# Electron density and screening temperature for a nonlocal distribution

Let $u=\tfrac12 mv^2$ be the kinetic energy of an electron of mass $m$ and charge $-e$, with $e>0$. The isotropic distribution $f_0$ is normalised by

$$n=\int_0^\infty u^{1/2}f_0(u)\,du .$$

Energies and electron temperatures, including $T_s$ below, are measured in energy units, so Boltzmann's constant does not appear beside them. The potential $\phi$ is the time-averaged potential across the gap, with $\phi=0$ at its maximum in the mid-plane and $\phi\le 0$ elsewhere. The total energy of an electron is

$$w=u-e\phi .$$

**Result.** If $f_0$ depends on position and kinetic energy through $w$ alone, $f_0=F(w)$, then

$$\frac{dn}{d\phi}=\frac{e\,n}{T_s},\qquad \frac1{T_s}=\frac1{2n}\int_0^\infty u^{-1/2}f_0(u)\,du .$$

The quantity $T_s$ is the screening temperature. Dividing the integral by $n$ turns it into an average over the electrons, $1/T_s=\langle 1/(2u)\rangle$. The weight $1/u$ grows as $u$ falls, so slow electrons count more than fast ones.

## The model reactor

The model is a capacitive reactor with oxygen at 5 mTorr, an assumed gas temperature of 300 K and an assumed gap of 3 cm. All energy-changing collisions together have an assumed, energy-independent cross section $\sigma$ of 2.0 × 10⁻¹⁶ cm². With gas pressure $p$, gas temperature $T_g$ and Boltzmann's constant $k_B$, the mean path between such collisions is

$$\lambda_{in}=\frac{k_BT_g}{p\,\sigma},$$

which gives 31.1 cm, or 10.4 gap widths. This long path motivates the premise $f_0=F(w)$: if the oscillating part of the field is neglected, an electron keeps its total energy $w$ between energy-changing collisions, while $u$ follows the time-averaged potential.

## Route 1: counting electrons by total energy

At fixed $\phi$, replace $u$ by $w+e\phi$ in the density integral. Since $u\ge0$, the lower limit becomes $-e\phi$:

$$n(\phi)=\int_{-e\phi}^{\infty}(w+e\phi)^{1/2}F(w)\,dw .$$

The potential now enters through the square root and the limit, and $F$ is a fixed function. Define also

$$J(\phi)=\int_{-e\phi}^{\infty}(w+e\phi)^{-1/2}F(w)\,dw .$$

**Step 1: one energy at a time.** Take two potentials $\phi_1<\phi_2$ and an electron group with total energy $w$. The group exists at potential $s$ if $w+es\ge0$. There are two cases.

If $w\ge-e\phi_1$, the group exists at both potentials, and

$$\frac e2\int_{\phi_1}^{\phi_2}\frac{ds}{\sqrt{w+es}}=\sqrt{w+e\phi_2}-\sqrt{w+e\phi_1}.$$

If $-e\phi_2\le w<-e\phi_1$, the group is trapped: it reaches $\phi_2$ but not $\phi_1$. The integral starts at the turning point $s=-w/e$, where the square root vanishes, and

$$\frac e2\int_{-w/e}^{\phi_2}\frac{ds}{\sqrt{w+es}}=\sqrt{w+e\phi_2}.$$

In both cases the right side is the group's weight in $n(\phi_2)$ minus its weight in $n(\phi_1)$.

**Step 2: sum over energies.** Multiply by $F(w)$ and integrate over $w$. The integrand is non-negative, so Tonelli's theorem permits the exchange of the two integrations:

$$n(\phi_2)-n(\phi_1)=\frac e2\int_{\phi_1}^{\phi_2}J(s)\,ds .$$

**Step 3: differentiate.** Let $F$ be continuous, with $0\le F(w)\le Ce^{-w/T_0}$ for some positive constants $C$ and $T_0$. Returning to kinetic energy,

$$J(\phi)=\int_0^\infty u^{-1/2}F(u-e\phi)\,du .$$

For $\phi\le0$ the integrand is bounded by $C\,u^{-1/2}e^{-u/T_0}$, which is integrable. By dominated convergence $J$ is continuous, and the fundamental theorem of calculus gives

$$\frac{dn}{d\phi}=\frac e2J(\phi)=\frac e2\int_0^\infty u^{-1/2}f_0(u)\,du=\frac{e\,n}{T_s}.$$

At $\phi=0$ the derivative is the one taken from below. No derivative of $F$ was needed.

## Route 2: the kinetic equation in velocity space

This route does not start from $f_0=F(w)$. It starts from the local balance of electrons in phase space. Let $g(x,v)$ be the isotropic velocity distribution, a function of position $x$ across the gap and speed $v$, with

$$n=4\pi\int_0^\infty v^2g\,dv .$$

**Step 1: reduce the equation.** With the oscillating part of the field neglected, the force on an electron along $x$ is $+e\,d\phi/dx$. The stationary kinetic equation is

$$v_x\frac{\partial g}{\partial x}+\frac em\frac{d\phi}{dx}\frac{\partial g}{\partial v_x}=C[g].$$

Let the collisions be elastic, with scatterers that are fixed and infinitely heavy. A collision then changes the direction of the velocity and keeps its magnitude. Gains and losses cancel for an isotropic $g$, so $C[g]=0$.

Isotropy also gives $\partial g/\partial v_x=(v_x/v)\,\partial g/\partial v$. Hence

$$v_x\left[\frac{\partial g}{\partial x}+\frac{e}{mv}\frac{d\phi}{dx}\frac{\partial g}{\partial v}\right]=0 .$$

The bracket does not depend on direction. For each $v>0$ there are directions with $v_x\ne0$, so the bracket vanishes:

$$\frac{\partial g}{\partial x}=-\frac{e}{mv}\frac{d\phi}{dx}\frac{\partial g}{\partial v}.$$

**Step 2: take the density moment.** Multiply by $4\pi v^2$ and integrate over speed:

$$\frac{dn}{dx}=-\frac{4\pi e}{m}\frac{d\phi}{dx}\int_0^\infty v\,\frac{\partial g}{\partial v}\,dv .$$

Let $vg\to0$ at $v\to0$ and at $v\to\infty$. Integration by parts gives

$$\frac{dn}{dx}=\frac{4\pi e}{m}\frac{d\phi}{dx}\int_0^\infty g\,dv .$$

**Step 3: return to energy.** From $u=\tfrac12mv^2$ follows $dv=du/\sqrt{2mu}$. Equating the two density integrals term by term gives

$$f_0=\frac{4\pi\sqrt2}{m^{3/2}}\,g .$$

The remaining integral becomes

$$\frac{4\pi}{m}\int_0^\infty g\,dv=\frac12\int_0^\infty u^{-1/2}f_0\,du=\frac{n}{T_s}.$$

Where $d\phi/dx\ne0$, division by $d\phi/dx$ yields $dn/d\phi=en/T_s$ along the gap, as in Route 1.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Starting point | $f_0=F(w)$ | Stationary kinetic equation with isotropic $g$ |
| Collisions | Enter through the premise $f_0=F(w)$ | Elastic, with fixed, infinitely heavy scatterers |
| Smoothness | $F$ continuous | $g$ differentiable in $x$ and $v$ |
| Limits | $F$ non-negative and below a decaying exponential | $vg\to0$ at both ends; differentiation under the density integral permitted |
| Potential | Any value in the range considered | Oscillating part of the field neglected; $d\phi/dx\ne0$ at the point considered |

The starting points are linked. Follow a speed $v(x)$ that keeps $w$ constant, so that $mv\,dv/dx=e\,d\phi/dx$. The reduced equation of Route 2 then reads $dg/dx=0$ along this curve. Thus $g$ keeps its value at fixed $w$, and on a stretch where $\phi$ is monotonic Route 2 derives the premise that Route 1 adopts.

Both routes use isotropy. Equal numbers of electrons then move towards and away from the wall at each speed, and the net electron flux is zero. Besides isotropy, both derivations use the dependence on $w$, supplied by premise in Route 1 and by the kinetic equation in Route 2.

## The bi-Maxwellian case

Let the distribution be a sum of a cold and a hot part,

$$F(w)=\sum_{j=c,h}\frac{2n_{j0}}{\sqrt\pi\,T_j^{3/2}}\,e^{-w/T_j},$$

where $n_{j0}$ is the density of part $j$ at $\phi=0$. The density integral gives $n_j=n_{j0}e^{e\phi/T_j}$, and the integral with $u^{-1/2}$ gives $2n_j/T_j$ for each part. Therefore

$$n=n_c+n_h,\qquad \frac1{T_s}=\frac1n\left(\frac{n_c}{T_c}+\frac{n_h}{T_h}\right).$$

The screening temperature is the density-weighted harmonic mean. For $T_c=T_h=T$ it equals $T$, and the Boltzmann relation $n=n_0e^{e\phi/T}$ returns, with $n_0$ the density at $\phi=0$.

**Comparison with the mean energy.** The temperature defined by mean energy is $T_{eff}=\tfrac23\langle u\rangle=(n_cT_c+n_hT_h)/n$. Multiplying the two expressions gives

$$\frac{T_{eff}}{T_s}=1+\frac{n_cn_h}{n^2}\frac{(T_h-T_c)^2}{T_cT_h}.$$

With both parts present and $T_h\ne T_c$, $T_s$ is below $T_{eff}$. Using $T_{eff}$ in place of $T_s$ would understate $dn/d\phi$ by this factor.

**Change with potential.** Differentiating $1/T_s$ gives

$$\frac{d}{d\phi}\frac1{T_s}=e\,\frac{n_cn_h}{n^2}\left(\frac1{T_c}-\frac1{T_h}\right)^2 .$$

The right side is positive for two different temperatures. As $\phi$ falls from the mid-plane towards the electrodes, $T_s$ rises.

**Numbers for the model.** Assume $T_c$ = 1 eV, $T_h$ = 5 eV and a hot fraction of 0.1 at the mid-plane. There $T_s$ is 1.09 eV and $T_{eff}$ is 1.40 eV. The last column of the table keeps $T_s$ fixed at its mid-plane value $T_{s0}$.

| $-\phi$ (V) | $n/n_0$ | Hot fraction | $T_s$ (eV) | $e^{e\phi/T_{s0}}$ |
|---|---|---|---|---|
| 0 | 1 | 0.1 | 1.09 | 1 |
| 2 | 0.189 | 0.355 | 1.40 | 0.159 |
| 4 | 0.0614 | 0.732 | 2.41 | 0.0252 |

The fixed-temperature column falls below the density $n/n_0$ because it omits the rise of $T_s$.

The plot below shows $n/n_0$ on a logarithmic scale for $T_c$ = 1 eV, $T_h$ = 5 eV and a mid-plane hot fraction of 0.1, together with two exponentials that keep the mid-plane value of $T_s$ or $T_{eff}$. At $\phi=0$ the density has the same slope as the exponential with $T_{s0}$, whereas the one with $T_{eff}$ starts with too shallow a fall. Further from the mid-plane the density curve flattens as the hot part takes over, and it leaves the $T_{s0}$ line.

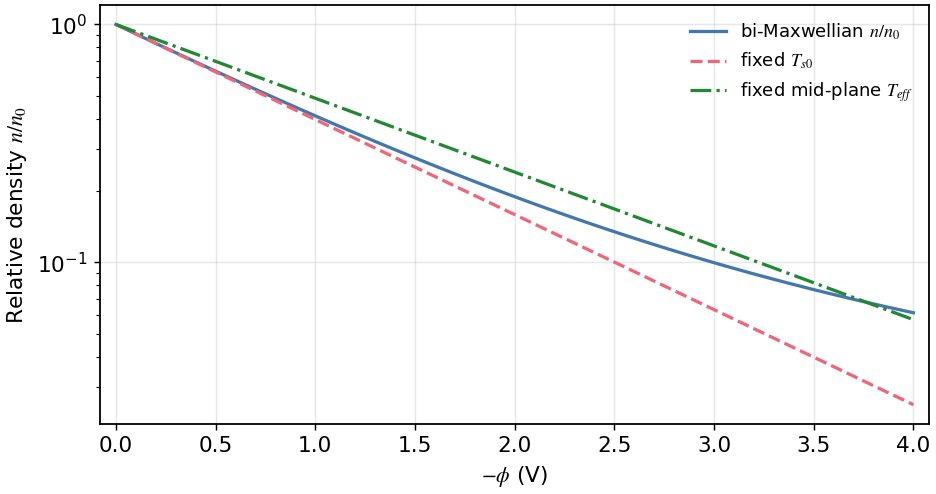

## Field and screening length

Along the gap, $dn/dx=(en/T_s)\,d\phi/dx$. The time-averaged field $E=-d\phi/dx$ therefore follows from the density profile:

$$E=-\frac{T_s}{e\,n}\frac{dn}{dx}.$$

The local value of $T_s$ belongs in this formula.

For screening, add a small static potential $\delta\phi(x)$ to a locally uniform plasma. Hold the positive and negative oxygen ions fixed, and let the electrons keep the same $F(w)$. To first order $\delta n=(en/T_s)\,\delta\phi$, and Poisson's equation gives

$$\frac{d^2\delta\phi}{dx^2}=\frac{e\,\delta n}{\varepsilon_0}=\frac{\delta\phi}{\lambda_s^2},\qquad \lambda_s=\sqrt{\frac{\varepsilon_0T_s}{e^2n}} .$$

The decaying solution is proportional to $e^{-x/\lambda_s}$, which gives $T_s$ its name. With an assumed mid-plane electron density of 1.0 × 10¹⁰ cm⁻³, the model has $\lambda_s$ = 77.5 µm.